# Zeldovich factor for planar interstitial clusters

A planar cluster of self-interstitials gains free energy with each atom that it takes up, and pays for the edge that surrounds it. The competition creates a barrier in cluster size. Clusters near its top step back and forth many times before they shrink or grow for good, and the Zeldovich factor $Z$ turns this wandering into a number. The derivation gives $Z$, the steady nucleation rate that contains it, and the response of that rate to the density of free interstitials.

## 1. Premises and conventions

1. A cluster is described by its number $n$ of interstitials alone. It is flat, keeps its shape as it grows, and changes size by capture or release of one free interstitial (a monomer).
2. The monomers are dilute, with density $N_1$ held fixed. The temperature $T$ is uniform, and $k$ is the Boltzmann constant.
3. The free energy per interstitial of an unbounded planar cluster is $f$. It includes the energy of the planar fault.
4. The edge free energy per length, $\lambda$, is independent of $n$.
5. Clusters of every size, the monomer included, have the same density $N_0$ of available positions.
6. Monomers are captured along the edge, at a rate proportional to its length.

Energies are per cluster or per interstitial, not per mole. Rates of nucleation are numbers of clusters per volume and time.

## 2. Free energy of a planar cluster

Let each interstitial occupy an area $s$ of the plane. The cluster area is then $A=ns$. For a fixed shape the perimeter is $P=\eta\sqrt{A}$, with a pure number $\eta$; a disk has $\eta=2\sqrt{\pi}$. The cluster free energy is

$$F_n = nf+\lambda P = nf + c\sqrt n,\qquad c=\lambda\eta\sqrt{s}.$$

The coefficient $c$ is an energy. This form is assumed from $n=1$ upward, so that monomers and clusters share one energy scale.

Forming the cluster removes $n$ monomers from the surroundings, each with chemical potential $\mu$. The free energy that governs the cluster population is therefore

$$G(n)=F_n-n\mu=-nD+c\sqrt n,\qquad D=\mu-f.$$

Here $D$ is the net driving energy per interstitial. For dilute monomers $\mu$ rises as $kT\ln N_1$. If $N_{\rm pl}$ is the monomer density in equilibrium with an unbounded planar cluster, then $D=0$ at $N_1=N_{\rm pl}$, and hence

$$D=kT\ln\frac{N_1}{N_{\rm pl}}.$$

The following steps take $D>0$, which means a supersaturated monomer population.

## 3. Critical size and curvature

Treat $n$ as continuous. The first derivative is

$$G'(n)=-D+\frac{c}{2\sqrt n}.$$

It vanishes at

$$\sqrt{n^*}=\frac{c}{2D},\qquad n^*=\left(\frac{c}{2D}\right)^2.$$

Insertion into $G$ gives the height

$$G^*=-D\,\frac{c^2}{4D^2}+c\,\frac{c}{2D}=\frac{c^2}{4D}=Dn^*.$$

The second derivative is

$$G''(n)=-\frac{c}{4}\,n^{-3/2}.$$

At the critical size $n^{*\,-3/2}=(2D/c)^3$, so that

$$G''(n^*)=-\frac c4\,\frac{8D^3}{c^3}=-\frac{2D^3}{c^2}.$$

The negative sign confirms a maximum. To second order in $\nu=n-n^*$,

$$G(n)\simeq G^*-\frac{D^3}{c^2}\,\nu^2 .$$

The condition $c>2D$ places the critical size above the monomer, and it is assumed from here on.

## 4. The reference population

Imagine that growth past the barrier is blocked while $N_1$ keeps its value. The clusters then reach a constrained equilibrium. With premise 5, the law of mass action gives

$$N_n^{\rm e}=N_0\,e^{-G(n)/kT}.$$

For $n=1$ this must return the monomer density itself. With $G(1)=c-D$,

$$N_1=N_0\,e^{-(c-D)/kT}.$$

Elimination of $N_0$ leaves

$$N_n^{\rm e}=N_1\,e^{-W(n)/kT},\qquad W(n)=G(n)-G(1).$$

So $W(n)$ is the reversible work of converting one monomer into an $n$-cluster at fixed $\mu$. Its maximum is

$$W^*=\frac{c^2}{4D}-c+D=D\left(\frac{c}{2D}-1\right)^2=D\left(\sqrt{n^*}-1\right)^2.$$

A rate with prefactor $N_1$ thus contains $W^*=G^*-G(1)$, while a rate with prefactor $N_0$ contains $G^*$. The two forms are equal, because $N_0e^{-G^*/kT}=N_1e^{-W^*/kT}$. Subtracting the constant $G(1)$ changes neither $n^*$ nor the curvature, so it leaves $Z$ unchanged.

## 5. Capture and release

Let $\beta_n$ be the rate at which one $n$-cluster captures monomers, and $\alpha_{n+1}$ the rate at which one $(n+1)$-cluster releases them. By premise 6, and since the perimeter is proportional to $\sqrt n$,

$$\beta_n=\kappa N_1\sqrt n ,$$

where $\kappa$ is a rate coefficient with the unit volume per time. In constrained equilibrium each capture step is balanced by its reverse:

$$\beta_nN_n^{\rm e}=\alpha_{n+1}N_{n+1}^{\rm e}.$$

This fixes the release rate:

$$\alpha_{n+1}=\beta_n\,e^{[G(n+1)-G(n)]/kT}
=\kappa N_{\rm pl}\sqrt n\;e^{c(\sqrt{n+1}-\sqrt n)/kT}.$$

The last form uses $N_1e^{-D/kT}=N_{\rm pl}$. It doesn't contain $N_1$: a cluster releases atoms at a rate set by its own energy, whatever the monomer density around it. This holds for the step from $n=2$ to $n=1$ as well, because the monomer is on the same energy scale as the clusters.

## 6. Steady flux through the sizes

Let $N_n$ be the actual density of $n$-clusters. The net number of clusters that pass from $n$ to $n+1$, per volume and time, is

$$J_n=\beta_nN_n-\alpha_{n+1}N_{n+1}.$$

The density of each intermediate size changes as $dN_n/dt=J_{n-1}-J_n$. In the steady state it is constant, so all $J_n$ equal one value $J$. Replace $\alpha_{n+1}$ by means of detailed balance:

$$J=\beta_nN_n^{\rm e}\left(\frac{N_n}{N_n^{\rm e}}-\frac{N_{n+1}}{N_{n+1}^{\rm e}}\right).$$

Divide by $\beta_nN_n^{\rm e}$ and add the equations from $n=1$ to $n=M-1$. On the right, neighbouring terms cancel:

$$J\sum_{n=1}^{M-1}\frac{1}{\beta_nN_n^{\rm e}}
=\frac{N_1}{N_1^{\rm e}}-\frac{N_M}{N_M^{\rm e}}.$$

The first ratio is 1, since the monomer density is held at $N_1$. The second is 0 if clusters are counted and removed when they reach size $M$. For large $n$ the summand falls as $e^{-Dn/kT}$, apart from factors that vary more slowly, so the sum converges and $M$ may go to infinity:

$$J=\left[\sum_{n=1}^{\infty}\frac{1}{\beta_nN_n^{\rm e}}\right]^{-1}.$$

The sizes act like resistors in series, each with the resistance $1/(\beta_nN_n^{\rm e})$.

## 7. The Zeldovich factor

Replace the sum by an integral over $n$, use the quadratic form of $G$, set $\beta_n$ to its value $\beta^*=\beta_{n^*}$, and extend the integral over all $\nu$:

$$\frac1J\simeq\frac{e^{W^*/kT}}{\beta^*N_1}
\int_{-\infty}^{\infty}\exp\left(-\frac{D^3\nu^2}{c^2kT}\right)d\nu .$$

The Gaussian integral equals $\sqrt{\pi c^2kT/D^3}$. Its inverse is the Zeldovich factor:

$$\boxed{Z=\sqrt{\frac{-G''(n^*)}{2\pi kT}}=\left(\frac{D^3}{\pi c^2kT}\right)^{1/2}}$$

The steady nucleation rate is

$$\boxed{J=N_1\beta^*Z\,e^{-W^*/kT}},\qquad W^*=\frac{c^2}{4D}-c+D .$$

With $D=G^*/n^*$ and $c^2=4D^2n^*$, the factor can also be written through the barrier and the critical size:

$$Z=\frac{1}{2n^*}\sqrt{\frac{G^*}{\pi kT}} .$$

To read $Z$ as a width, find the distance $\delta$ from the top at which the quadratic form has dropped by $kT$. From $D^3\delta^2/c^2=kT$,

$$\delta=\sqrt{\frac{c^2kT}{D^3}},\qquad Z=\frac{1}{\sqrt\pi\,\delta}.$$

A flat barrier top has a large $\delta$ and a small $Z$.

## 8. Edge capture makes the integral solvable

Section 7 used a constant capture rate and a truncated expansion. For $\beta_n=\kappa N_1\sqrt n$ neither step is needed. Keep the integral in place of the sum, and substitute $x=\sqrt n$, so that $dn/\sqrt n=2\,dx$. With $x^*=\sqrt{n^*}=c/(2D)$, completing the square gives

$$G=cx-Dx^2=G^*-D(x-x^*)^2 .$$

The barrier is a true parabola in $x$. The integral from the monomer upward becomes

$$\int_1^\infty\frac{dn}{\beta_nN_n^{\rm e}}
=\frac{2e^{W^*/kT}}{\kappa N_1^2}\int_1^\infty e^{-D(x-x^*)^2/kT}dx .$$

The remaining integral is half of $\sqrt{\pi kT/D}$ times $1+\operatorname{erf}[\sqrt{D/kT}\,(x^*-1)]$. The argument of the error function is $\sqrt{W^*/kT}$, by the expression for $W^*$ in section 4. Hence

$$J_{\rm int}=\frac{\kappa N_1^2}{2}\sqrt{\frac{D}{\pi kT}}\;e^{-W^*/kT}\;
\frac{2}{1+\operatorname{erf}\sqrt{W^*/kT}} .$$

Compare this with the boxed rate. There

$$\beta^*Z=\kappa N_1\,\frac{c}{2D}\sqrt{\frac{D^3}{\pi c^2kT}}
=\frac{\kappa N_1}{2}\sqrt{\frac{D}{\pi kT}},$$

so that

$$J_{\rm int}=N_1\beta^*Z\,e^{-W^*/kT}\;\frac{2}{1+\operatorname{erf}\sqrt{W^*/kT}} .$$

The last fraction comes from the lower limit of the integral, and it tends to 1 as $W^*/kT$ grows. The errors from the constant capture rate and from the truncated expansion cancel for edge capture.

The same integral gives the steady population. Adding the flux equations from size $n$ upward, instead of from the monomer, yields

$$\frac{N_n}{N_n^{\rm e}}=\frac{\operatorname{erfc}\left[\sqrt{D/kT}\,(\sqrt n-\sqrt{n^*})\right]}{1+\operatorname{erf}\sqrt{W^*/kT}} .$$

At $n=n^*$ the numerator is 1. For $W^*\gg kT$ the denominator tends to 2, and the critical clusters have half their constrained-equilibrium density.

## 9. Response to the monomer density

Let $N_1$ change while $T$, $c$, $\kappa$ and $N_{\rm pl}$ stay fixed. Written out for edge capture, the boxed rate is

$$J=\frac{\kappa N_1^2}{2}\sqrt{\frac{D}{\pi kT}}\;e^{-W^*/kT}.$$

Three factors respond:

- The factor $N_1^2$ contributes 2 to $d\ln J/d\ln N_1$.
- Since $dD/d\ln N_1=kT$, the factor $\sqrt D$ contributes $kT/(2D)$.
- The barrier obeys $dW^*/dD=-c^2/(4D^2)+1=-(n^*-1)$, so the exponential contributes $n^*-1$.

The sum is

$$\frac{d\ln J}{d\ln N_1}=n^*+1+\frac{kT}{2D}.$$

The critical size thus sets most of the sensitivity when $n^*$ is large and $D$ is comparable with $kT$.

## 10. Numerical illustration: a furnace anneal at 600 °C

Consider a model of a silicon layer implanted with silicon, early in a furnace anneal. The temperature is 873.15 K, which gives $kT$ = 0.0752 eV. The model has four assumed parameters:

| Assumed parameter | Value |
|---|---|
| Net driving energy $D$ | 0.06 eV |
| Edge coefficient $c$ | 0.6 eV |
| Monomer density $N_1$ | 10¹⁸ cm$^{-3}$ |
| Capture coefficient $\kappa$ | 10⁻¹⁶ cm$^3$/s |

The results below belong to this model.

**Critical cluster.** The size is $n^*=(c/2D)^2$ = 25. On the scale of $G$ the barrier is $G^*$ = 1.50 eV, and the monomer lies at $G(1)=c-D$ = 0.540 eV. The work that enters with the prefactor $N_1$ is their difference, $W^*$ = 0.960 eV, or 12.8 in units of $kT$.

**Zeldovich factor.** The boxed formula gives $Z$ = 0.0504. The quadratic barrier drops by $kT$ at a distance $\delta$ = 11.2 interstitials from the top.

The free energy $G$ is plotted against the cluster size $n$ for $D$ = 0.06 eV and $c$ = 0.6 eV, in full and in the quadratic form about $n^*$. The two curves merge near the top. Farther away the full barrier is steeper than the quadratic form on the side of small clusters and flatter on the side of large ones.

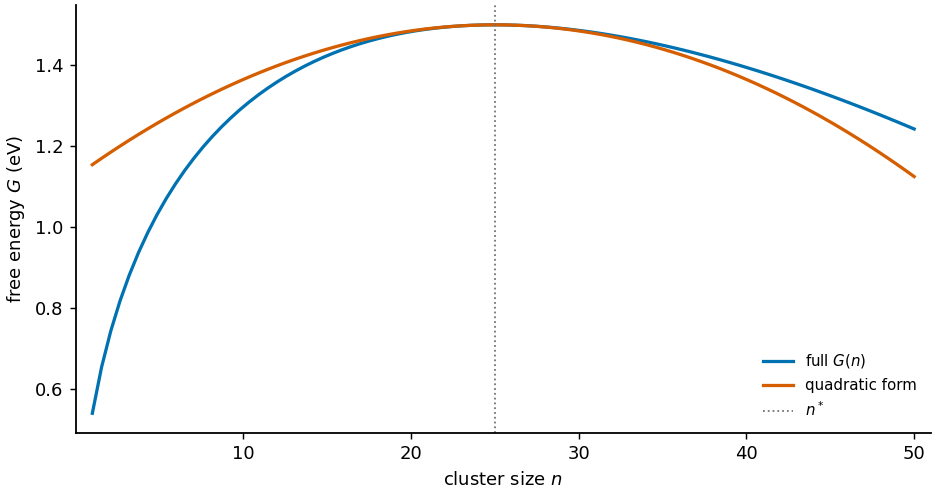

**Capture rate.** At the critical size, $\beta^*=\kappa N_1\sqrt{n^*}$ = 500 s$^{-1}$.

**Nucleation rate.** The Boltzmann factor $e^{-W^*/kT}$ is 2.88 × 10⁻⁶. Multiplication by $N_1\beta^*Z$ gives

$J$ = 7.25 × 10¹³ cm$^{-3}$ s$^{-1}$.

Adding the resistances of section 6 one by one, up to $n$ = 400, gives 7.25 × 10¹³ cm$^{-3}$ s$^{-1}$. This sum uses neither the integral nor the expansion about the barrier top, and it confirms the rate for the chosen parameters.

**Sensitivity.** The logarithmic derivative $d\ln J/d\ln N_1$ is 26.6. To first order, a rise of the monomer density by 1 % raises the nucleation rate by 26.6 %.